# Choosing a target by the energy a proton leaves behind

When a fast ion crosses matter, the energy it gives to the electrons determines how quickly it slows and how much excitation it leaves. Simulations of such passages often follow one-electron orbitals, whose energies are easy to add up. How the energy is counted can decide which target is chosen.

Suppose one proton passage must deposit at least 0.46 eV, and you want the target with the strongest electron repulsion that still allows this. The candidates are model molecules: two electrons on two equal sites, treated in mean field. $U$ is the repulsion on one site minus that between sites.

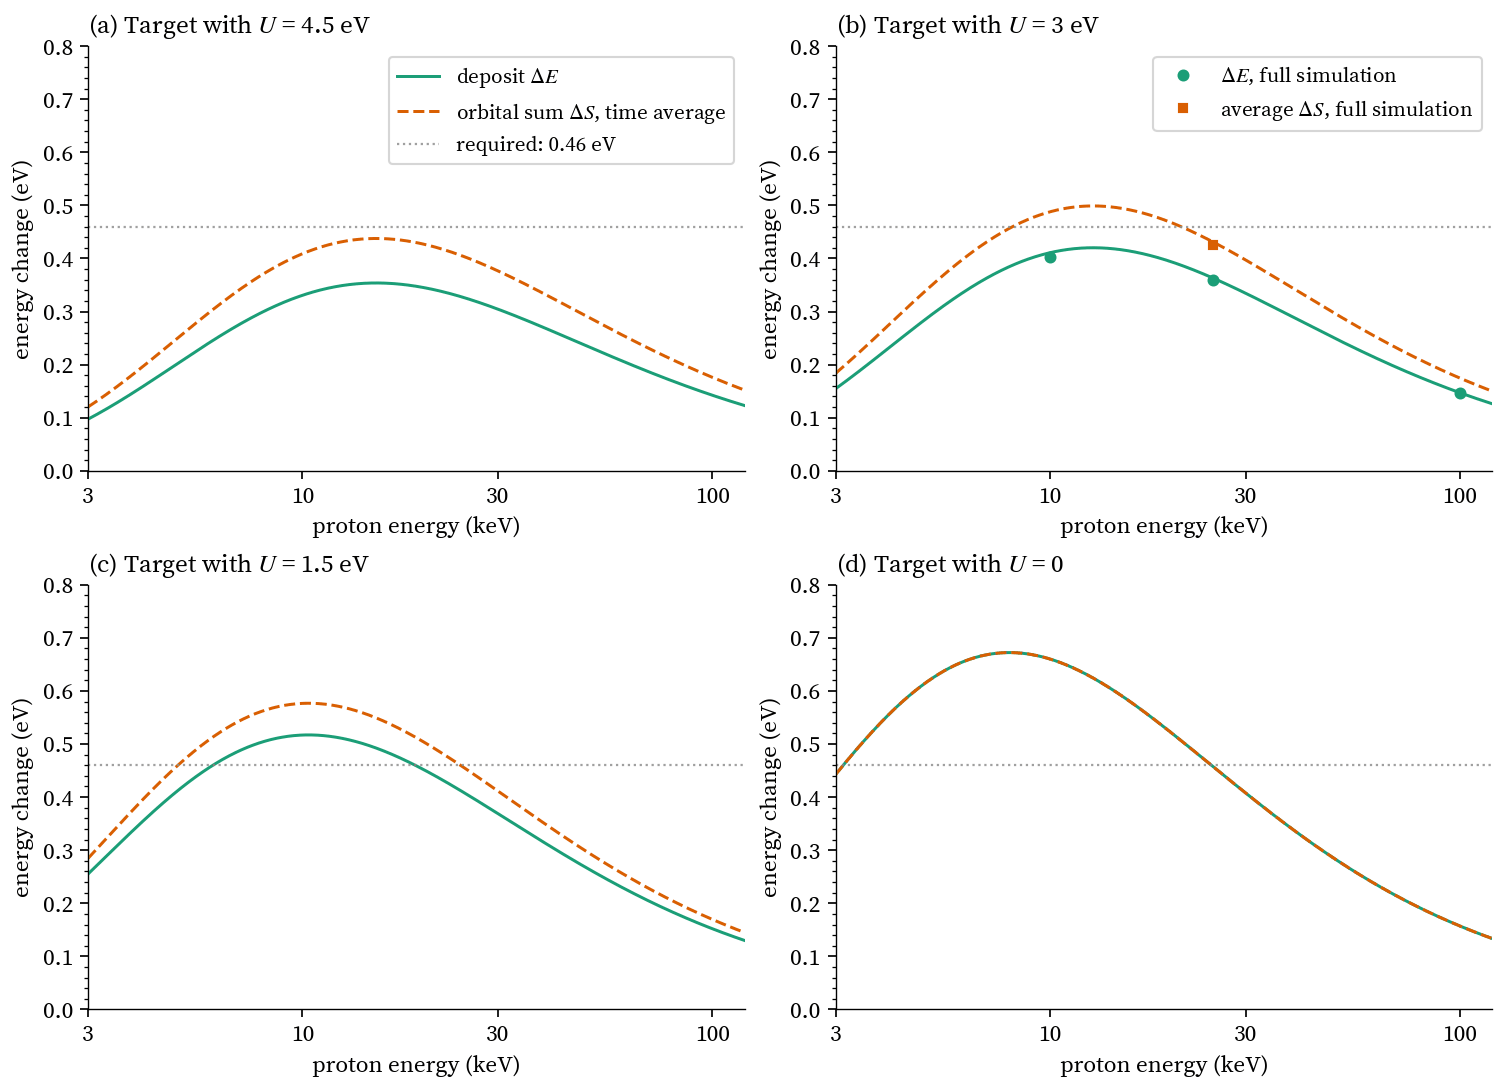

Go through the panels from (a) to (d) and stop at the first one where the solid curve rises above the dotted line. Its two crossings bound the usable proton energies. The dashed curve would have stopped you one panel earlier, at a target that fails at every proton energy drawn.

The solid curve is the energy the proton actually loses. The dashed one adds up orbital energies, and each electron's orbital energy contains the full repulsion of the pair, so it is counted twice. The passage sets charge swinging between the sites, which changes the repulsion, so the surplus does not cancel when "before" is subtracted from "after". Averaging over time only halves the error at its peak.

For values of $U$ between the panels, the peaks supply a design rule. The charge swings at a frequency whose square is proportional to $5\ \text{eV}+U$. The best proton speed grows in step with this frequency, so the best proton energy is proportional to $5\ \text{eV}+U$. A faster proton also pushes for a shorter time, and the peak deposit falls as $1/(5\ \text{eV}+U)$.

Read the peak height in (d), multiply it by 5 eV and divide by the required 0.46 eV. The result is about 7.3 eV, so the limit is $U\approx2.3$ eV. Scaling the peak's position in (d) by $7.3/5$ puts the proton energy near 12 keV. The same requirement applied to the dashed curve would admit targets up to $U\approx3.9$ eV.

At the limit there is no margin. The curves are a weak-excitation formula; the full mean-field simulations in (b) support it, with the 10 keV point slightly below the line. Mean field itself costs more: at $U=3$ eV and 25 keV it gives 12% more than an exact two-electron calculation. This error vanishes at $U=0$, where the electrons move independently. At the peak in (c) it is only about 5%, while the peak clears the requirement by 12%. Choose (c), tuned to its maximum; move towards (d) if you need a larger reserve.

These numbers rank model targets for one fixed path. They are not stopping powers of real materials, since ionization, excitation within atoms and electron capture are left out. In another target the orbital sum may err by a different amount, or in the other direction, so compute the deposit there from the total energy.